## Electro-optic coefficient of a poled chromophore glass

An electric field applied to a mobile glass of polar chromophores gives their axes a preferred direction. Cooling under the field freezes this order, and the glass acquires a Pockels coefficient. The derivation below relates that coefficient to the properties of one chromophore and to the poling conditions.

### Premises and conventions

SI units are used. The $z$ axis (index 3) is the direction of the poling field, and the modulating and optical fields are parallel to it.

1. **Molecule.** Each chromophore has an axis with unit vector $\mathbf m$ at angle $\theta$ to $z$. Its permanent dipole is $\mu\mathbf m$ with $\mu>0$. Its linear polarizability $\alpha$ is isotropic, and its hyperpolarizability has the single component $\beta$ along $\mathbf m$. In a local field $\mathbf F$ the nonlinear dipole is
$$\mathbf p^{(2)}=\beta(\mathbf m\cdot\mathbf F)^2\,\mathbf m .$$
This is the convention $p=\beta E^2$, without a factor $1/2$.
2. **Local field.** The Lorentz relation $F=E+P/(3\varepsilon_0)$ holds, where $P$ contains the induced dipoles. The field that the permanent dipoles exert on one another is omitted; this is the sense in which the chromophores are noninteracting.
3. **Poling.** The orientations reach thermal equilibrium at temperature $T$ in the local field $F_p$ and are then frozen. During modulation the orientations and the number density $N$ stay fixed.
4. **Order of the calculation.** The optical frequency $\omega$ lies in a transparent range, so $\alpha$ and $\beta$ are real. Terms of second order in $\beta$ are dropped, and the modulating field enters to first order.

The Pockels coefficient is defined by
$$\delta\!\left(\frac{1}{\varepsilon_{33}}\right)=r_{33}E_0 ,$$
where $\varepsilon_{33}$ is the relative permittivity at $\omega$, equal to $n^2$ without modulation, and $E_0$ is the macroscopic modulating field.

### Step 1: orientational distribution

The permanent dipole has energy $-\mu F_p\cos\theta$. The energy of the isotropic linear polarizability does not depend on $\theta$. The energy due to $\beta$ would change the distribution at first order in $\beta$, and hence $r_{33}$ at second order, so it is dropped by premise 4.

With $x=\cos\theta$ the solid-angle element is proportional to $dx$ after integration over azimuth. The Boltzmann distribution is therefore
$$w(x)=\frac{e^{ux}}{\int_{-1}^{1}e^{ux'}dx'},\qquad u=\frac{\mu F_p}{k_BT}.$$

### Step 2: the average that enters the response

For a local field $F$ along $z$, the $z$ component of the nonlinear dipole is
$$p_z^{(2)}=\beta F^2\cos^3\theta .$$
One factor $\cos\theta$ comes from projecting the dipole on $z$, and two come from projecting the field on the molecular axis. The transverse components are proportional to $\cos\varphi$ or $\sin\varphi$ and average to zero over the azimuth $\varphi$. The required average is
$$A(u)=\langle\cos^3\theta\rangle=\frac{\int_{-1}^{1}x^3e^{ux}dx}{\int_{-1}^{1}e^{ux}dx}.$$

Let
$$Z(u)=\int_{-1}^{1}e^{ux}dx=\frac{2\sinh u}{u}.$$
Each derivative with respect to $u$ brings down one factor $x$, so $A=Z'''/Z$. Successive differentiation gives
$$\frac{Z'}{2}=\frac{\cosh u}{u}-\frac{\sinh u}{u^2},$$
$$\frac{Z''}{2}=\frac{\sinh u}{u}-\frac{2\cosh u}{u^2}+\frac{2\sinh u}{u^3},$$
$$\frac{Z'''}{2}=\left(\frac1u+\frac6{u^3}\right)\cosh u-\left(\frac3{u^2}+\frac6{u^4}\right)\sinh u .$$
Division by $Z/2=\sinh u/u$ yields
$$\boxed{A(u)=\left(1+\frac{6}{u^2}\right)\coth u-\frac3u\left(1+\frac2{u^2}\right)}$$

For weak poling, expand the exponentials in the two integrals. Odd powers of $x$ integrate to zero, which leaves
$$A(u)=\frac{u/5+u^3/42+\dots}{1+u^2/6+\dots}=\frac u5-\frac{u^3}{105}+\dots$$
For $u\to\infty$, $\coth u\to1$ and the inverse powers vanish, so $A\to1$, the value for complete alignment.

### Step 3: nonlinear polarization at the optical frequency

During modulation the local field is $F(t)=F_0+F_\omega\cos\omega t$. Its square is
$$F^2=F_0^2+2F_0F_\omega\cos\omega t+F_\omega^2\cos^2\omega t .$$
The last term contains the frequencies zero and $2\omega$. The component at $\omega$ thus has amplitude $2F_0F_\omega$. If $\beta$ depends on frequency, $\beta$ denotes the value for one static and one optical input field, defined with this same factor 2.

The polarization amplitude at $\omega$ is the sum of the linear and nonlinear parts:
$$P_\omega=N\alpha_\omega F_\omega+2N\beta A F_0F_\omega .$$
With the abbreviations
$$a=\frac{N\alpha_\omega}{\varepsilon_0},\qquad b=\frac{2N\beta A F_0}{\varepsilon_0},$$
this becomes $P_\omega=\varepsilon_0(a+b)F_\omega$.

### Step 4: local-field factors

Insert this polarization into the Lorentz relation $F_\omega=E_\omega+P_\omega/(3\varepsilon_0)$ and solve for $F_\omega$:
$$F_\omega=\frac{E_\omega}{1-(a+b)/3}.$$
Since $\varepsilon_{33}=1+P_\omega/(\varepsilon_0E_\omega)$,
$$\varepsilon_{33}=1+\frac{a+b}{1-(a+b)/3}.$$

Without modulation $b=0$, and
$$n^2=1+\frac{a}{1-a/3}.$$
Adding 2 to both sides gives
$$n^2+2=\frac{3}{1-a/3},$$
so the optical local-field factor is
$$f_\omega=\frac1{1-a/3}=\frac{n^2+2}{3}.$$

Differentiation of $\varepsilon_{33}$ with respect to $b$ at $b=0$ gives
$$\left.\frac{\partial\varepsilon_{33}}{\partial b}\right|_{b=0}=\frac1{(1-a/3)^2}=f_\omega^2 .$$
One factor $f_\omega$ converts the macroscopic optical field into the local one. The other arises because the nonlinear dipoles polarize their surroundings.

The modulating field obeys the same Lorentz relation with the static polarizability. Because $b$ already contains $\beta$, the linear relation suffices:
$$F_0=f_0E_0,\qquad f_0=\frac{\varepsilon_s+2}{3},$$
where $\varepsilon_s$ is the static relative permittivity of the glass with frozen orientations. Hence
$$\delta\varepsilon_{33}=f_\omega^2\,b=\frac{2Ng\beta A(u)}{\varepsilon_0}E_0,\qquad g=f_\omega^2f_0 .$$

### Step 5: the Pockels coefficient

The average structure is symmetric under rotation about $z$, so the permittivity tensor is diagonal in these axes. To first order,
$$\delta\!\left(\frac1{\varepsilon_{33}}\right)=-\frac{\delta\varepsilon_{33}}{n^4}.$$
Comparison with the definition of $r_{33}$ gives
$$r_{33}=-\frac{2Ng\beta A(u)}{\varepsilon_0n^4},$$
and in magnitude
$$\boxed{|r_{33}|=\frac{2Ng|\beta|A(u)}{\varepsilon_0n^4}},\qquad u=\frac{\mu F_p}{k_BT}.$$
For $\beta>0$ the sign is negative: a modulating field along the mean dipole direction raises the permittivity and lowers its inverse.

At leading order in $u$ the coefficient is linear in the poling field:
$$|r_{33}|\simeq\frac{2Ng|\beta|}{5\varepsilon_0n^4}\,\frac{\mu F_p}{k_BT}.$$

### Numerical illustration: neat chromophore glass in a plasmonic slot

Consider a model slot between two parallel metal walls, filled with a neat chromophore glass. The field is taken as uniform and normal to the walls, so a voltage $V$ across the width $w$ gives $E=V/w$. The slot geometry, temperature and voltages are given conditions. The material parameters are assumed.

| Quantity | Value | Status |
|---|---:|---|
| Slot width $w$ | 100 nm | given |
| Poling voltage | 15 V | given |
| Poling temperature $T$ | 380 K | given |
| Modulating voltage | 1 V | given |
| Number density $N$ | 5 × 10²⁰ cm⁻³ | assumed |
| Dipole moment $\mu$ | 10 D | assumed |
| Hyperpolarizability $\beta$ | 3 × 10⁻⁴⁸ C m³ V⁻² | assumed |
| Refractive index $n$ | 1.7 | assumed |
| Static permittivity $\varepsilon_s$ | 3.5 | assumed |

**Local fields.** The factors are $f_\omega=$ 1.63 and $f_0=$ 1.83, so $g=$ 4.87. The density and static polarizability at poling are assumed equal to those of the frozen glass. Premise 2 then gives $F_p=f_0E_p$. The macroscopic poling field is 1.50 × 10⁸ V/m, and the local poling field is 2.75 × 10⁸ V/m.

**Orientation.** These values give $u=$ 1.75 and $A(u)=$ 0.309. The weak-poling expression $u/5$ equals 0.350, which is larger than $A(u)$, so the full function is used.

**Status of the independence premise.** Two collinear, parallel dipoles at the spacing $N^{-1/3}$ have an unscreened interaction energy of magnitude
$$U=\frac{2\mu^2}{4\pi\varepsilon_0(N^{-1/3})^3}=\frac{\mu^2N}{2\pi\varepsilon_0}.$$
Here $U/(k_BT)=$ 1.91, which exceeds one. Independent orientation is therefore a premise imposed on this dense glass and does not follow from its parameters. The coefficient computed next is the oriented-gas value for the model, without orientational correlations between chromophores.

**Electro-optic coefficient.** The boxed formula gives $|r_{33}|=$ 61.1 pm/V.

The full coefficient falls further and further below the weak-poling line as the poling voltage rises. Both are plotted for a slot width of 100 nm and a poling temperature of 380 K, with the material parameters of the table. At the marked voltage of 15 V the linear expression gives 69.1 pm/V instead of 61.1 pm/V.

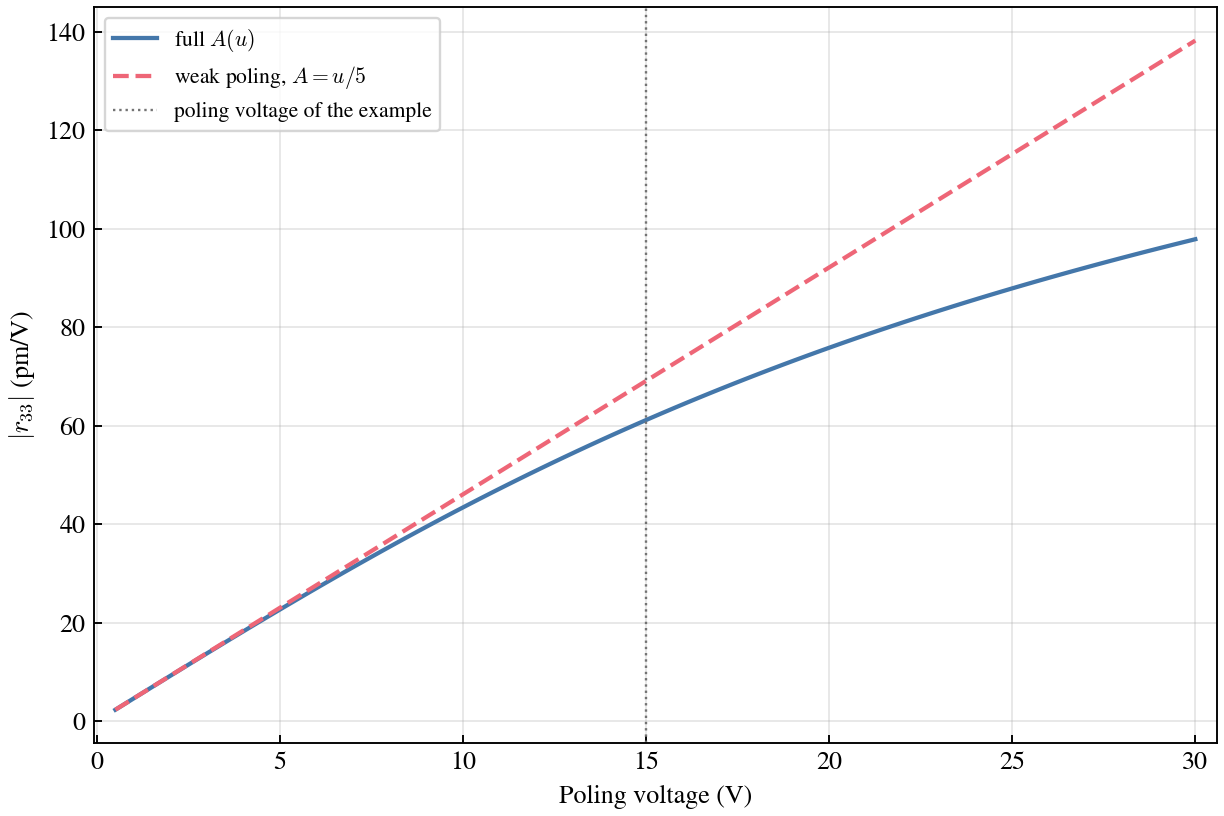

**Index change.** Since $\delta(1/n^2)=-2\,\delta n/n^3$, the first-order index change is $\delta n=-n^3r_{33}E_0/2$. The modulating voltage produces $E_0=$ 1.00 × 10⁷ V/m and hence $\delta n=$ 0.00150 in the glass for a field along the mean dipole direction.